# The return hop

An atom in a monolayer can hop into a neighbouring vacancy and back again. The energies come from a model surface with all other atoms held fixed. Its two wells differ in energy, as they might near a defect; in a perfect sheet they would be equivalent. The barrier was found in two ways: as the highest of four evenly spaced points (ordinary band), and with one point driven to the summit (climbing image). Panel (b) gives the resulting harmonic rates for the hop from left to right.

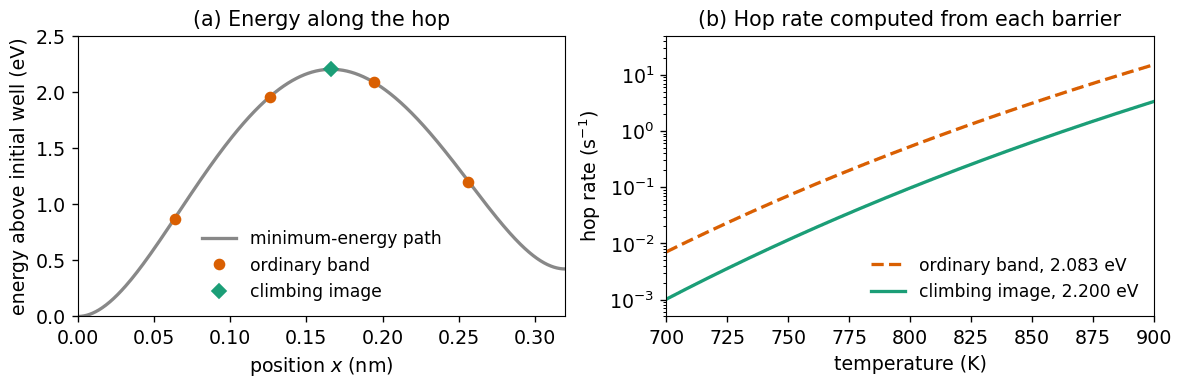

## Exercise

Assume that the atom only moves between these two wells and that the rate prefactor is the same in both directions. Take $T = 800$ K.

1. How long does the atom stay, on average, in the right-hand well before it hops back?
2. What fraction of the time does it spend there?
3. What would both answers become with the ordinary band's barrier?

## Solution

**1.** The return hop crosses the same summit but starts from the right end of the grey curve, at about $\Delta = 0.42$ eV. Its barrier is lower by $\Delta$, so

$$r_{\rm back} = r_{\rm forth}\,e^{\Delta/k_BT}.$$

The summit belongs to the teal curve, which gives $r_{\rm forth}\approx 0.1$ s⁻¹ at 800 K. With $k_BT = 0.0689$ eV, the exponential is about 440. Hence $r_{\rm back}\approx 44$ s⁻¹, and the mean stay is $1/r_{\rm back}\approx 0.02$ s. Misreading $\Delta$ by 0.02 eV would change this by about a third.

**2.** The mean stay on the left is $1/r_{\rm forth}\approx 10$ s. The fraction of time on the right is

$$\frac{r_{\rm forth}}{r_{\rm forth}+r_{\rm back}}\approx\frac{1}{441}\approx 0.2\,\%.$$

**3.** At 800 K the dashed curve lies about five times higher than the teal one. The ordinary band puts the summit too low for both directions alike, so both rates grow by this factor. The stay on the right shrinks to roughly 4 ms, but the fraction remains 0.2 %: it depends on the energy difference between the wells, and the summit cancels. A poorly located saddle spoils the kinetics and leaves the equilibrium intact.